## Appendix: Independent noise in feature-to-wafer coupling

### Premises and the role of independence

A reactor model for electroless nickel passes a stabiliser concentration back and forth between two solvers. The diffusion solver treats steady one-dimensional transport through a layer of thickness $\delta$ with diffusivity $D$ and bulk concentration $c_b$. The stochastic feature model receives the surface concentration $c_n$ at exchange $n$ and returns an uptake flux with mean $k c_n$, counted positive towards the surface. With

$$\mathrm{Da}=\frac{k\delta}{D},$$

the diffusion solver converts this flux into the unrelaxed concentration

$$\hat c_n=c_b-\mathrm{Da}\,c_n+\xi_n .$$

Here $\xi_n$ is the flux noise multiplied by $-\delta/D$. It has zero mean and variance $s^2$, and its statistics do not depend on $c_n$. Relaxation with factor $w$ gives the next input to the feature model:

$$c_{n+1}=(1-w)c_n+w\hat c_n .$$

Without noise the fixed point is $c^*=c_b/(1+\mathrm{Da})$. The deviation $e_n=c_n-c^*$ obeys

$$e_{n+1}=a\,e_n+w\,\xi_n,\qquad a=1-w(1+\mathrm{Da}).$$

The mean deviation is multiplied by $a$ at each exchange. It decays when $|a|<1$, which is the condition

$$0<w<\frac{2}{1+\mathrm{Da}} .$$

Squaring the recursion and averaging in the stationary state gives, for $V=\langle e_n^2\rangle$,

$$V=a^2V+w^2s^2+2aw\,\langle e_n\xi_n\rangle .$$

Independence enters in the last term. The deviation $e_n$ contains the noise of earlier exchanges, $\xi_{n-1},\xi_{n-2},\dots$, but not $\xi_n$. If the noise values are independent, $\langle e_n\xi_n\rangle=0$, and the variance is

$$V_0=\frac{w^2s^2}{1-a^2}=\frac{w\,s^2}{(1+\mathrm{Da})\,[2-w(1+\mathrm{Da})]} .$$

### The variance with correlated noise

Suppose now that the feature model starts each run from the surface configuration left by the previous run, so that part of its random deviation survives. Let the noise be stationary with correlations $\langle\xi_n\xi_{n-m}\rangle=s^2\rho_m$. Iterating the recursion from the distant past, with $|a|<1$, gives

$$e_n=w\sum_{m=1}^{\infty}a^{m-1}\xi_{n-m},$$

and therefore

$$\langle e_n\xi_n\rangle=w s^2\sum_{m=1}^{\infty}a^{m-1}\rho_m .$$

Inserting this in the balance for $V$ yields

$$V=V_0\left[1+2\sum_{m=1}^{\infty}a^m\rho_m\right].$$

For a deviation of which a fraction $\rho$ survives each exchange, the noise obeys

$$\xi_{n+1}=\rho\,\xi_n+\zeta_{n+1},\qquad |\rho|<1,$$

where the $\zeta_n$ are independent, with zero mean and variance $(1-\rho^2)s^2$. This choice keeps the variance of $\xi_n$ at $s^2$ and gives $\rho_m=\rho^m$. The geometric series then sums to

$$V=V_0\,\frac{1+a\rho}{1-a\rho}.$$

Expansion in $\rho$ gives the first correction:

$$V=V_0\,(1+2a\rho)+O(\rho^2),\qquad \frac{\Delta V}{V_0}=2\rho\,[1-w(1+\mathrm{Da})].$$

The remainder beyond first order is $2V_0a^2\rho^2/(1-a\rho)$. It is positive for $a\rho\neq0$, so the first-order formula then underestimates $V$.

### What changes and what does not

The convergence range is unchanged. The joint recursion for $(e_n,\xi_n)$ has the triangular matrix

$$\begin{pmatrix}a&w\\0&\rho\end{pmatrix},$$

whose eigenvalues are $a$ and $\rho$. Since $|\rho|<1$, the condition on $w$ remains $|a|<1$.

The sign of the variance correction depends on the relaxation factor. For positive $\rho$ there are three cases:

- For $0<w<1/(1+\mathrm{Da})$, $a$ is positive. The retained deviation and the persistent noise are positively correlated, and the variance rises.
- For $w=1/(1+\mathrm{Da})$, $a=0$. The new deviation is $w\xi_n$, and its variance does not depend on $\rho$.
- For $1/(1+\mathrm{Da})<w<2/(1+\mathrm{Da})$, $a$ is negative. The iteration reverses the sign of the old deviation, which partly cancels the persistent noise, and the variance falls.

Stronger damping reduces $V$ towards zero as $w\to0$, but for positive $\rho$ the ratio $V/V_0$ then rises towards $(1+\rho)/(1-\rho)$. The relative error made by assuming independence is thus not removed by a small relaxation factor.

### Size at the stated Damköhler number

For stabiliser uptake at $\mathrm{Da}=$ 2, the convergence limit is $w=$ 0.667, and the correction changes sign at $w=$ 0.333. Take $w=$ 0.2 as the working value. The model further uses an assumed surviving fraction $\rho=$ 0.2 and an assumed noise level $s/c_b=$ 0.05. The results below belong to this model system.

The factor multiplying the old deviation is $a=$ 0.400. The first correction raises the variance by 16 %, and the sum over all orders raises it by 17.4 %. The standard deviation of the surface concentration, expressed relative to $c^*$, increases from 3.27 % to 3.55 %.

The relaxation factor $w$ is varied across the convergence range in the plot, which shows the relative change in variance to first order and to all orders, with $\mathrm{Da}=$ 2 and $\rho=$ 0.2 held fixed. Both curves fall with increasing $w$ and meet at zero where $w=1/(1+\mathrm{Da})$. On either side the first-order result lies below the full one, and the gap is widest towards $w\to0$.

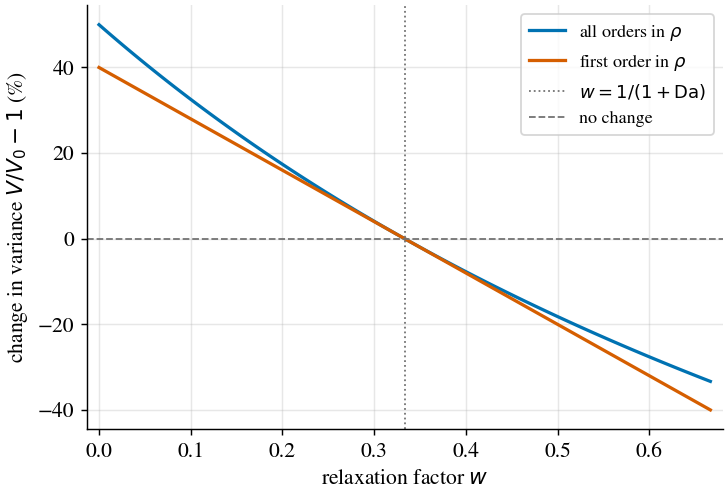

The same assumed $\rho$ gives the following changes at three relaxation factors:

| $w$ | $a$ | $V_0/s^2$ | First correction to $V$ (%) | Full change in $V$ (%) |
|---:|---:|---:|---:|---:|
| 0.1 | 0.700 | 0.0196 | 28 | 32.6 |
| 0.2 | 0.400 | 0.0476 | 16 | 17.4 |
| 0.5 | −0.500 | 0.333 | −20 | −18.2 |

The correction can be translated into a change of the relaxation factor. Let $w'$ be the value at which the correlated model has the variance that the independent-noise formula predicts at $w$:

$$V(w',\rho)=V_0(w),\qquad 0<w'<w .$$

At the working value $a\rho>0$, so $V(w,\rho)>V_0(w)$, while $V(w',\rho)$ tends to zero as $w'\to0$. By continuity a solution lies between these limits. Numerically it is $w'=$ 0.174. The price is slower convergence: the factor multiplying the mean deviation at each exchange increases from 0.400 to 0.477.

The surviving fraction can be estimated from the coupling record itself. Rearranging the unrelaxed update gives

$$\xi_n=\hat c_n-c_b+\mathrm{Da}\,c_n ,$$

so the stored pairs $(c_n,\hat c_n)$ determine the noise sequence when $c_b$ and $\mathrm{Da}$ are known. Its lag-one correlation estimates $\rho$. The lag-one correlation of $c_n$ itself does not serve this purpose, because for independent noise it equals $a$, the memory introduced by the iteration.